Dear colleague,

If you describe the two lowest doublets of linear H$_3$ by spin determinants alone, you keep the neutral part of each wavefunction and drop the ionic part. The parts you keep need not be orthogonal, so an operator that has them as eigenvectors, with the original energies, need not be Hermitian. I derive the form of that operator and of its adjoint twice: first by building it from the eigenstates, then by starting from the equation for the wave operator, with no eigenstate given. I take a small model of H$_3$ through both routes and then set out what each assumes.

\section*{Conventions and statement}

Let $H$ be a Hermitian operator on a space of finite dimension. Let $P$ be the orthogonal projector on a model space of dimension $d$, and let $Q=1-P$. By a wave operator I mean an operator
\begin{equation}\label{omega}
\Omega=P+X,\qquad X=QXP,
\end{equation}
that satisfies the Bloch equation
\begin{equation}\label{bloch}
H\Omega=\Omega H\Omega .
\end{equation}
The form \eqref{omega} is equivalent to $P\Omega=P$ together with $\Omega P=\Omega$: the operator keeps the model part of a vector and attaches an outer part to it. It follows that $\Omega^2=\Omega$, so \eqref{bloch} says that $H$ maps the range of $\Omega$ into itself. The Bloch effective Hamiltonian is defined by
\begin{equation}\label{def}
H_B=PH\Omega ,
\end{equation}
and with it the Bloch equation reads $H\Omega=\Omega H_B$.

For $d$ orthonormal eigenstates $\psi_k$ of $H$ that span the range of $\Omega$, with energies $E_k$, write
\begin{equation}\label{proj}
\phi_k=P\psi_k,\qquad S_{kl}=\langle\phi_k|\phi_l\rangle .
\end{equation}
The scalar product is antilinear in its first argument. The projections are not renormalised, so $S_{kk}$ is the weight of the model space in $\psi_k$. The result to be proved is
\begin{equation}\label{result}
H_B=\sum_{k=1}^d|\phi_k\rangle E_k\langle\tilde\phi_k|,\qquad
|\tilde\phi_k\rangle=\sum_{l=1}^d|\phi_l\rangle(S^{-1})_{lk},
\end{equation}
together with
\begin{equation}\label{adjoint}
H_B^\dagger=\sum_{k=1}^d|\tilde\phi_k\rangle E_k\langle\phi_k|,\qquad
H_B^\dagger|\tilde\phi_k\rangle=E_k|\tilde\phi_k\rangle .
\end{equation}
The $\tilde\phi_k$ are called the dual vectors. Following the convention of Durand and Malrieu, I call $H_B^\dagger$ the Okubo form. Spectra and inverses of model-space operators are taken within the model space.

\section*{The model of linear H$_3$}

Place one orthonormal orbital on each of the atoms 1, 2, 3 and take three electrons with the Hubbard Hamiltonian
\begin{equation}
H=-\sum_{i=1}^{2}\sum_{\mu=\uparrow,\downarrow}t_i\left(c_{i\mu}^\dagger c_{i+1,\mu}+c_{i+1,\mu}^\dagger c_{i\mu}\right)
+U\sum_{i=1}^{3}n_{i\uparrow}n_{i\downarrow}.
\end{equation}
Here $c_{i\mu}^\dagger$ creates an electron of spin $\mu$ on atom $i$, and $n_{i\mu}$ counts it. I assume hopping energies $t_1=3.0$~eV and $t_2=2.0$~eV, which represent unequal bonds, and an on-site repulsion $U=8.0$~eV. All numbers below belong to this model and are not data on the molecule.

There are nine determinants with spin projection $1/2$. Write them as $|m,n\rangle=c_{i\uparrow}^\dagger c_{j\uparrow}^\dagger c_{n\downarrow}^\dagger|0\rangle$, where $i<j$ and $m$ is the atom without an up-spin electron. A hop between neighbours preserves this order of the operators, so it changes $m$ or $n$ by one with amplitude $-t_1$ or $-t_2$, according to the bond. The six determinants with $m\ne n$ are ionic doublets with diagonal energy $U$. The three with $m=n$ are neutral and have diagonal energy zero. With their operators reordered by atom, they are the spin determinants
\begin{equation}
D_1=|{\downarrow\uparrow\uparrow}\rangle=|1,1\rangle,\quad
D_2=|{\uparrow\downarrow\uparrow}\rangle=-|2,2\rangle,\quad
D_3=|{\uparrow\uparrow\downarrow}\rangle=|3,3\rangle .
\end{equation}
In the quartet $(D_1+D_2+D_3)/\sqrt3$ the hopping amplitudes cancel, so it is an eigenstate of energy zero. Every doublet is orthogonal to it. The projection of a doublet on the spin determinants therefore lies in the plane spanned by
\begin{equation}
a=\frac{D_1-D_3}{\sqrt2},\qquad b=\frac{D_1-2D_2+D_3}{\sqrt6}.
\end{equation}
This plane is our model space, and $d=2$.

The Hamiltonian commutes with the interchange of $m$ and $n$, which leaves $a$ and $b$ unchanged. We may thus work in the space of $a$, $b$ and the symmetric ionic combinations $s_{mn}=(|m,n\rangle+|n,m\rangle)/\sqrt2$. In the order $a,b,s_{12},s_{23},s_{13}$ the hopping rule gives
\begin{equation}\label{model}
H=\begin{pmatrix}0&V^\dagger\\ V&C\end{pmatrix},\quad
V=\begin{pmatrix}-t_1&-\sqrt3\,t_1\\ t_2&-\sqrt3\,t_2\\ 0&0\end{pmatrix},\quad
C=\begin{pmatrix}U&0&-t_2\\ 0&U&-t_1\\ -t_2&-t_1&U\end{pmatrix}.
\end{equation}
The three antisymmetric ionic combinations form a separate block, whose matrix is again $C$.

\section*{First derivation: from the eigenstates and a dual basis}

Suppose you are given $d$ orthonormal eigenstates, $H\psi_k=E_k\psi_k$, whose projections $\phi_k$ are linearly independent. The projections are then a basis of the model space. For any nonzero column of coefficients $x_k$,
\begin{equation}
\sum_{k,l}x_k^*S_{kl}x_l=\Big\|\sum_l x_l\phi_l\Big\|^2>0 ,
\end{equation}
so $S$ is positive definite and has an inverse.

To expand a vector in this basis we need model-space vectors $\tilde\phi_k$ with $\langle\phi_j|\tilde\phi_k\rangle=\delta_{jk}$. Insert the trial form $\tilde\phi_k=\sum_l\phi_lM_{lk}$. The condition becomes $\sum_lS_{jl}M_{lk}=\delta_{jk}$, whose unique solution is $M=S^{-1}$. These are the dual vectors of \eqref{result}. Complex conjugation gives the companion relation, so that
\begin{equation}\label{biorth}
\langle\phi_j|\tilde\phi_k\rangle=\langle\tilde\phi_j|\phi_k\rangle=\delta_{jk}.
\end{equation}
The operator $\sum_k|\phi_k\rangle\langle\tilde\phi_k|$ reproduces each $\phi_j$ and annihilates every vector orthogonal to the model space. Hence
\begin{equation}\label{complete}
\sum_k|\phi_k\rangle\langle\tilde\phi_k|=P .
\end{equation}

Now look for a wave operator whose range is the span of the $\psi_k$. It must give $\Omega\phi_k=\sum_l\psi_l\,y_{lk}$ for some coefficients $y_{lk}$. Apply $P$ and use $P\Omega=P$ to obtain $\phi_k=\sum_l\phi_l\,y_{lk}$. Linear independence forces $y_{lk}=\delta_{lk}$, that is, $\Omega\phi_k=\psi_k$. With $\Omega=\Omega P$ and \eqref{complete}, this leaves one candidate:
\begin{equation}\label{wave}
\Omega=\sum_k|\psi_k\rangle\langle\tilde\phi_k| .
\end{equation}
It has the form \eqref{omega}, because $P\Omega=P$ by \eqref{complete} and because the duals lie in the model space. Acting on it with $H$ gives
\begin{equation}\label{homega}
H\Omega=\sum_k|\psi_k\rangle E_k\langle\tilde\phi_k| .
\end{equation}
Since $\Omega\psi_k=\Omega\phi_k=\psi_k$, a further factor $\Omega$ on the left changes nothing, and the Bloch equation holds. A factor $P$ on the left turns each $\psi_k$ into $\phi_k$ and, by the definition \eqref{def}, gives \eqref{result}.

The energies are real, so taking the adjoint of \eqref{result} interchanges bras and kets and gives the sum in \eqref{adjoint}. By \eqref{biorth},
\begin{equation}\label{eigen}
H_B|\phi_k\rangle=E_k|\phi_k\rangle,\qquad
H_B^\dagger|\tilde\phi_k\rangle=E_k|\tilde\phi_k\rangle .
\end{equation}
Each set of vectors is a basis of the model space. The two operators therefore have the same spectrum with the same multiplicities, and the right eigenvectors of either are the left eigenvectors of the other. This completes the first derivation.

It also tells you when the two forms coincide. From the first relation in \eqref{eigen} and its adjoint,
\begin{equation}\label{criterion}
\langle\phi_k|(H_B-H_B^\dagger)|\phi_l\rangle=(E_l-E_k)S_{kl}.
\end{equation}
Thus $H_B$ is Hermitian if and only if projections that belong to different energies are orthogonal.

\subsection*{The two doublets by the first route}

Diagonalising \eqref{model} gives the two lowest energies $E_1=-3.7964$~eV and $E_2=-1.1779$~eV. Collect the components of their projections on $a$ and $b$ as the columns of a matrix $\Phi$, with signs chosen so that $\langle b|\phi_1\rangle$ and $\langle a|\phi_2\rangle$ are positive. Then
\begin{equation}\label{numphi}
\Phi=\begin{pmatrix}0.2244&0.9086\\ 0.8236&-0.2297\end{pmatrix},\qquad
S=\Phi^\dagger\Phi=\begin{pmatrix}0.7287&0.0147\\ 0.0147&0.8783\end{pmatrix}.
\end{equation}
The dual vectors are the columns of
\begin{equation}\label{numdual}
\tilde\Phi=\Phi S^{-1}=\begin{pmatrix}0.2872&1.0297\\ 1.1359&-0.2806\end{pmatrix},
\end{equation}
and the spectral form gives, in the basis $a,b$,
\begin{equation}\label{numhb}
H_B=\begin{pmatrix}H_{aa}&H_{ab}\\ H_{ba}&H_{bb}\end{pmatrix}
=\begin{pmatrix}-1.3466&-0.6675\\ -0.6194&-3.6277\end{pmatrix}\ \mathrm{eV}.
\end{equation}
This matrix is real, so the Okubo form is its transpose.

For real vectors in two dimensions, the left side of \eqref{criterion} with $k=1$, $l=2$ is $(H_{ab}-H_{ba})\det\Phi$. Define the normalised overlap $\sigma=S_{12}/\sqrt{S_{11}S_{22}}$. Since $(\det\Phi)^2=\det S=S_{11}S_{22}(1-\sigma^2)$,
\begin{equation}\label{asym}
|H_{ab}-H_{ba}|=(E_2-E_1)\frac{|\sigma|}{\sqrt{1-\sigma^2}} .
\end{equation}
In our model $\sigma=0.0184$, and the asymmetry is 48.1 meV.

Between the spin determinants themselves, the elements that exchange the spins of atoms 1 and 2 are
\begin{equation}
\begin{aligned}
\langle D_1|H_B|D_2\rangle&=-H_{ab}/\sqrt3-H_{bb}/3=1.5946\ \mathrm{eV},\\
\langle D_2|H_B|D_1\rangle&=-H_{ba}/\sqrt3-H_{bb}/3=1.5668\ \mathrm{eV}.
\end{aligned}
\end{equation}
They differ, so a Heisenberg Hamiltonian with real exchange constants, being Hermitian, cannot equal this $H_B$.

The unequal bonds matter here. For $t_1=t_2$ the matrix \eqref{model} commutes with the reflection that reverses the sign of $a$, interchanges $s_{12}$ and $s_{23}$, and leaves $b$ and $s_{13}$ fixed. An odd state then projects along $a$ and an even state along $b$. With one doublet of each parity, $S_{12}=0$, and the Bloch and Okubo forms are the same operator.

The asymmetry $H_{ab}-H_{ba}$ changes sign at equal bonds, as the figure shows for varying $t_2$ with $t_1=3.0$~eV held fixed and with $U=6.0$, $8.0$ and $12$~eV. It also vanishes at $t_2=0$, where atom 3 is detached and the two doublets contain a singlet and a triplet of atoms 1 and 2, so that their projections are orthogonal. Elsewhere on these curves $H_B$ differs from its adjoint, and the difference shrinks as the repulsion grows.

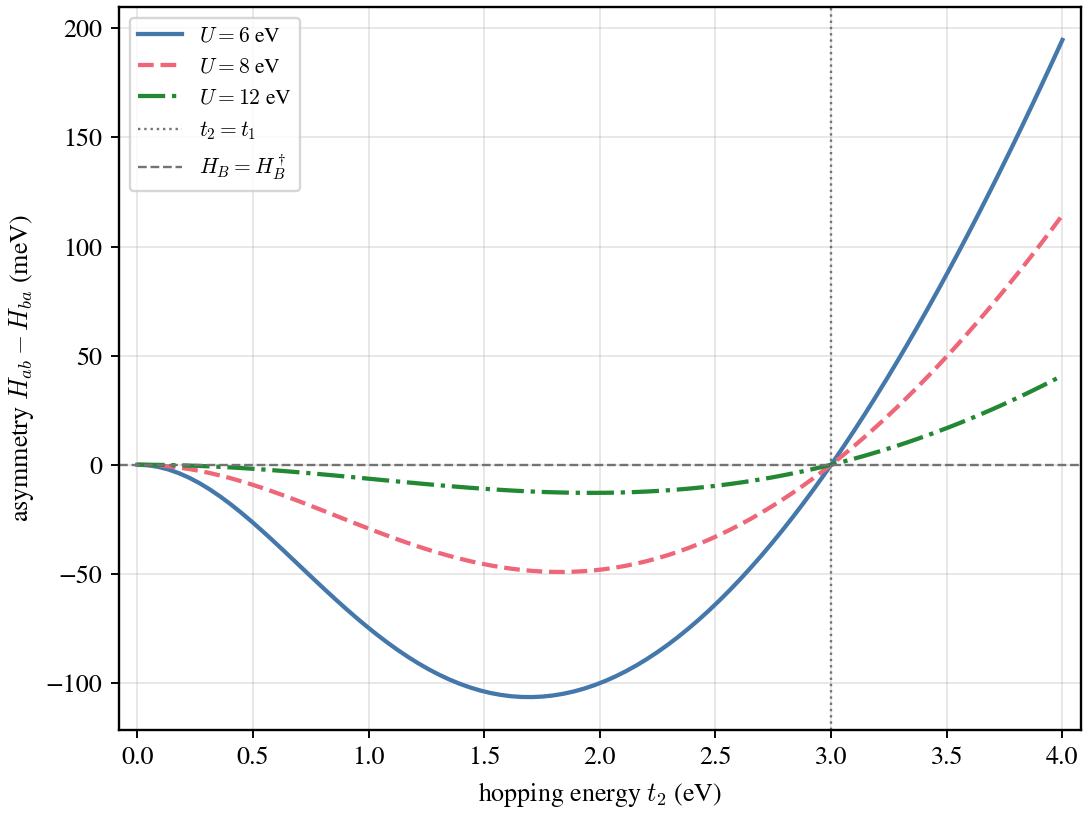

\section*{Second derivation: from the Bloch equation and a metric}

This time no eigenstates are given. Write the blocks of a general $H$ as $A=PHP$, $V=QHP$ and $C=QHQ$, and insert \eqref{omega} in \eqref{bloch}. The $P$ part of the equation is an identity. The $Q$ part and the definition \eqref{def} become
\begin{equation}\label{riccati}
V+CX=X(A+V^\dagger X),\qquad H_B=A+V^\dagger X .
\end{equation}
Suppose you have a solution $X$ of this quadratic matrix equation. We have to show that $H_B$ can be diagonalised and then identify its left and right eigenvectors.

Introduce on the model space the metric
\begin{equation}
G=\Omega^\dagger\Omega=P+X^\dagger X ,
\end{equation}
where the cross terms vanish because $PX=0$. For a model vector $f$, the squared length of $\Omega f$ is $\langle f|G|f\rangle=\|f\|^2+\|Xf\|^2$. Thus $G$ is Hermitian with eigenvalues of at least one, and it has a positive square root $G^{1/2}$ with an inverse $G^{-1/2}$.

Multiply $H\Omega=\Omega H_B$ on the left by $\Omega^\dagger$. This gives $\Omega^\dagger H\Omega=GH_B$. The left side is Hermitian because $H$ is, and therefore
\begin{equation}\label{intertwine}
GH_B=H_B^\dagger G,\qquad H_B^\dagger=GH_BG^{-1}.
\end{equation}
So $H_B$ and its adjoint are similar. They have the same spectrum, and $G$ carries each right eigenvector of $H_B$ into a right eigenvector of $H_B^\dagger$.

Next form
\begin{equation}
W=G^{1/2}H_BG^{-1/2}=G^{-1/2}\,\Omega^\dagger H\Omega\,G^{-1/2}.
\end{equation}
The last expression shows that $W$ is Hermitian. By the spectral theorem it has an orthonormal basis of eigenvectors $w_k$ in the model space, with real eigenvalues $\varepsilon_k$. Undoing the similarity transformation gives
\begin{equation}\label{fg}
H_B=\sum_k|f_k\rangle\varepsilon_k\langle g_k|,\qquad
f_k=G^{-1/2}w_k,\qquad g_k=G^{1/2}w_k ,
\end{equation}
with $\langle g_k|f_l\rangle=\delta_{kl}$. It remains to identify $\varepsilon_k$, $f_k$ and $g_k$.

Define $\psi_k=\Omega f_k$. The Bloch equation, the definition of $G$ and $P\Omega=P$ give in turn
\begin{equation}
\begin{aligned}
H\psi_k&=\Omega H_Bf_k=\varepsilon_k\psi_k,\\
\langle\psi_k|\psi_l\rangle&=\langle f_k|G|f_l\rangle=\langle w_k|w_l\rangle=\delta_{kl},\\
P\psi_k&=f_k .
\end{aligned}
\end{equation}
The $\psi_k$ are thus orthonormal eigenstates of $H$ that span the range of $\Omega$. In the notation of \eqref{proj}, $\varepsilon_k=E_k$ and $f_k=\phi_k$. The projections are linearly independent, since they are the images of a basis under the invertible operator $G^{-1/2}$.

Their overlap matrix is the matrix of $G^{-1}$ in the orthonormal basis $w_k$, so its inverse is the matrix of $G$:
\begin{equation}
S_{kl}=\langle w_k|G^{-1}|w_l\rangle,\qquad (S^{-1})_{lk}=\langle w_l|G|w_k\rangle .
\end{equation}
Using $\sum_l|w_l\rangle\langle w_l|=P$, we find
\begin{equation}\label{dualG}
\sum_l|\phi_l\rangle(S^{-1})_{lk}
=G^{-1/2}\sum_l|w_l\rangle\langle w_l|G|w_k\rangle
=G^{1/2}|w_k\rangle=|g_k\rangle .
\end{equation}
Hence $g_k=\tilde\phi_k=G\phi_k$, and \eqref{fg} is \eqref{result}. Finally, \eqref{intertwine} gives $H_B^\dagger=G^{1/2}WG^{-1/2}$. Inserting the spectral decomposition of $W$ yields the sum in \eqref{adjoint}, and acting on $G^{1/2}w_k$ yields the eigenvalue equation there. This completes the second derivation.

\subsection*{The two doublets by the second route}

In the model $A=0$. Linearising \eqref{riccati} about an approximation $X_r$ gives Newton's iteration,
\begin{equation}
(C-X_rV^\dagger)X_{r+1}-X_{r+1}V^\dagger X_r=-V-X_rV^\dagger X_r ,
\end{equation}
which is a linear system for the six elements of $X_{r+1}$. Five steps from $X_0=0$ give a solution to the digits shown:
\begin{equation}
X=\begin{pmatrix}0.2840&0.4603\\ -0.2473&0.3567\\ -0.0300&0.1729\end{pmatrix},\qquad
G=\begin{pmatrix}1.1427&0.0373\\ 0.0373&1.3691\end{pmatrix}.
\end{equation}
The product $V^\dagger X$ reproduces \eqref{numhb}, although the full Hamiltonian has not been diagonalised on this route. Likewise $G$ turns the columns of $\Phi$ in \eqref{numphi} into those of \eqref{numdual}, as \eqref{dualG} requires. The Hermitian operator is
\begin{equation}
W=\begin{pmatrix}-1.3463&-0.6423\\ -0.6423&-3.6280\end{pmatrix}\ \mathrm{eV},
\end{equation}
with eigenvalues $-3.7964$~eV and $-1.1779$~eV.

A measurement of the two doublet energies cannot distinguish $H_B$, $H_B^\dagger$ and $W$, since they share their spectrum. The average $(H_B+H_B^\dagger)/2$ does not share it. The squared splitting of $H_B$ is $(H_{aa}-H_{bb})^2+4H_{ab}H_{ba}$, and averaging replaces the last term by $(H_{ab}+H_{ba})^2$, which adds $(H_{ab}-H_{ba})^2$. By \eqref{asym} the splitting becomes $(E_2-E_1)/\sqrt{1-\sigma^2}$, too large by 0.44 meV in the model.

\section*{What each route assumes}

Both routes work in a space of finite dimension, with an orthogonal projector $P$ and with as many states as the model space has dimensions. Neither expands in the coupling $V$, requires a degenerate model space, or divides by a difference $E_k-E_l$. The result therefore holds at any coupling strength for which the premises below are met, and it allows equal energies.

\emph{The first route assumes that the eigenstates are given and that their projections are linearly independent.} It makes no use of their orthogonality or normalisation. If you multiply $\psi_k$ by a nonzero number $\lambda$, then $\phi_k$ is multiplied by $\lambda$ and $\tilde\phi_k$ by $1/\lambda^*$, and each term of \eqref{result} is unchanged. The Hermiticity of $H$ enters through the reality of the energies, without which the adjoint would have the eigenvalues $E_k^*$.

Independence is a real restriction. If you choose two even doublets of the chain with $t_1=t_2$, both project along $b$. Then $S$ is singular, and no wave operator has their span as its range.

A sufficient condition is that all the chosen energies lie below the lowest eigenvalue $C_{\min}$ of $C$ in the outer space. Any normalised combination of such states has a mean energy below $C_{\min}$. If its projection vanished, it would lie in the outer space and have a mean energy of at least $C_{\min}$, a contradiction. In our model the eigenvalues of $C$ are $U$ and $U\pm\sqrt{t_1^2+t_2^2}$, so $C_{\min}=4.39$~eV, which lies above both $E_1$ and $E_2$.

\emph{The second route assumes that a solution of \eqref{riccati} is given and that $H$ is Hermitian.} Hermiticity gives \eqref{intertwine}, and with it the real spectrum and the complete set of eigenvectors. Independence of the projections is here a conclusion. The argument does not supply the solution $X$, and it does not say which eigenstates a given solution describes. In our model the lowest state and the third eigenstate of \eqref{model}, at $6.00$~eV, also have independent projections, so \eqref{wave} turns them into another solution of the same equation.

The bound $C_{\min}$ lets you identify the solution. Eigenstates below it have independent projections, so there can be at most $d$ of them. If all $d$ eigenvalues of $H_B$ lie below $C_{\min}$, they are therefore the $d$ lowest eigenvalues of $H$. The solution found by Newton's iteration passes this test and describes the two lowest doublets.

For Hermitian $H$, each route thus proves the premise of the other. Eigenstates with independent projections give a solution of the Bloch equation through \eqref{wave}, and a solution gives such eigenstates through $\psi_k=\Omega G^{-1/2}w_k$. The wave operators correspond one to one to the $d$-dimensional invariant subspaces of $H$ that contain no nonzero vector orthogonal to the model space, and \eqref{result} and \eqref{adjoint} hold for each of them.